# Boron atom, 80 nm from home: how many trips?

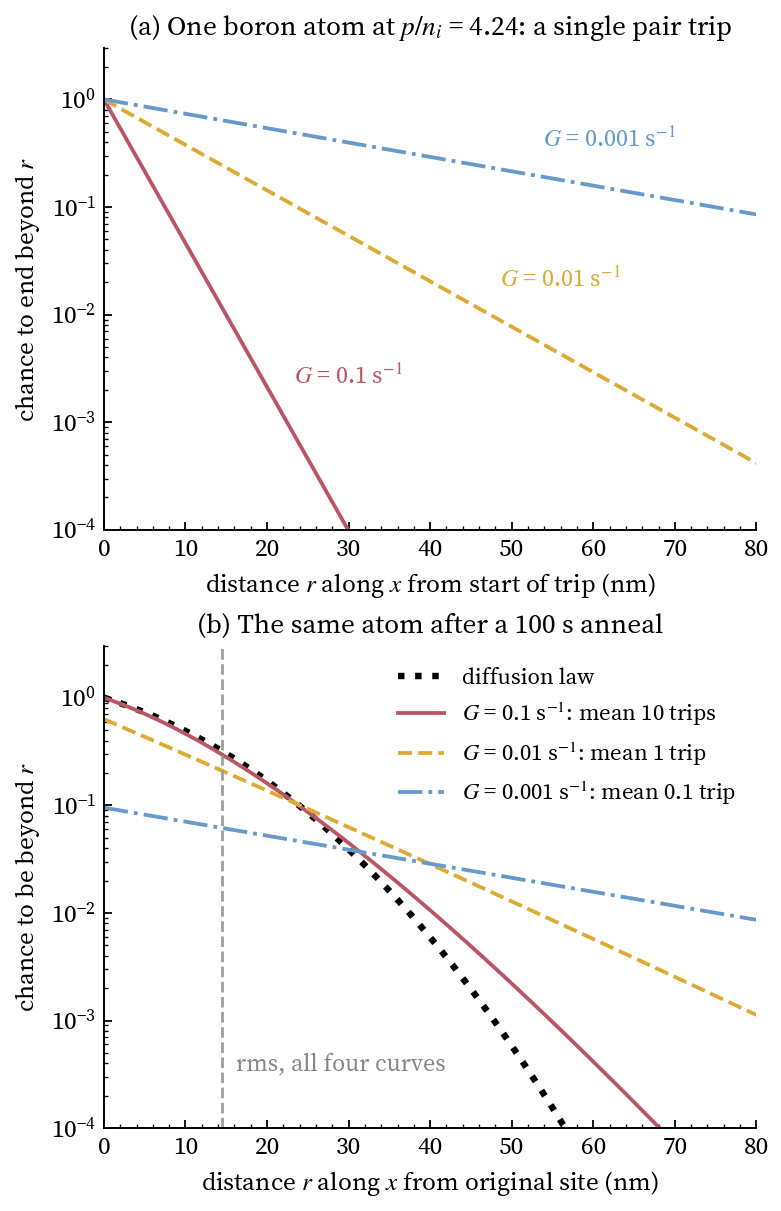

Model run for one boron atom in a silicon-like crystal with a uniform hole background and interstitials held at equilibrium. The atom sits still until an interstitial pairs with it, rides along, and is dropped at a new site. $G$ is the number of such trips per second. $D$ is the same for every $G$, so rarer trips are longer.

Follow the yellow dashed line from panel (a) to panel (b). In (b) it starts lower, because some atoms never leave. By the right edge it is *higher* than in (a). An atom averaging one trip is more likely to be found beyond 80 nm than an atom given exactly one trip.

My guess: the far atoms are mostly those that travelled more than once.

## Quick sum

Trips start at random, so their number is Poisson distributed. For a mean of 1, the chance of exactly one trip is $e^{-1}=0.37$. Right-edge readings for yellow: about $4\times10^{-4}$ in (a), $1.1\times10^{-3}$ in (b).

$$\frac{0.37\times4\times10^{-4}}{1.1\times10^{-3}}\approx0.13$$

So only about one in eight of the atoms beyond 80 nm got there in a single trip. Among all atoms that moved, the single-trip share is $0.37/0.63=0.58$. Selecting for distance has selected for repeat travellers.

## Same question, blue line

Here the mean is 0.1 trip, and exactly one trip has probability $0.1\,e^{-0.1}=0.090$. Taking the two blue right-edge readings through the same sum gives roughly 0.9. These far atoms are nearly all single-trip atoms, and the blue line in (b) is close to a scaled-down copy of the one in (a).

So a nearly straight tail in (b) doesn't certify single trips: yellow looks almost as straight as blue, yet its far atoms have a different history. To get the trip length from such a tail, I'd fit the whole trip-number distribution, not just the end slope.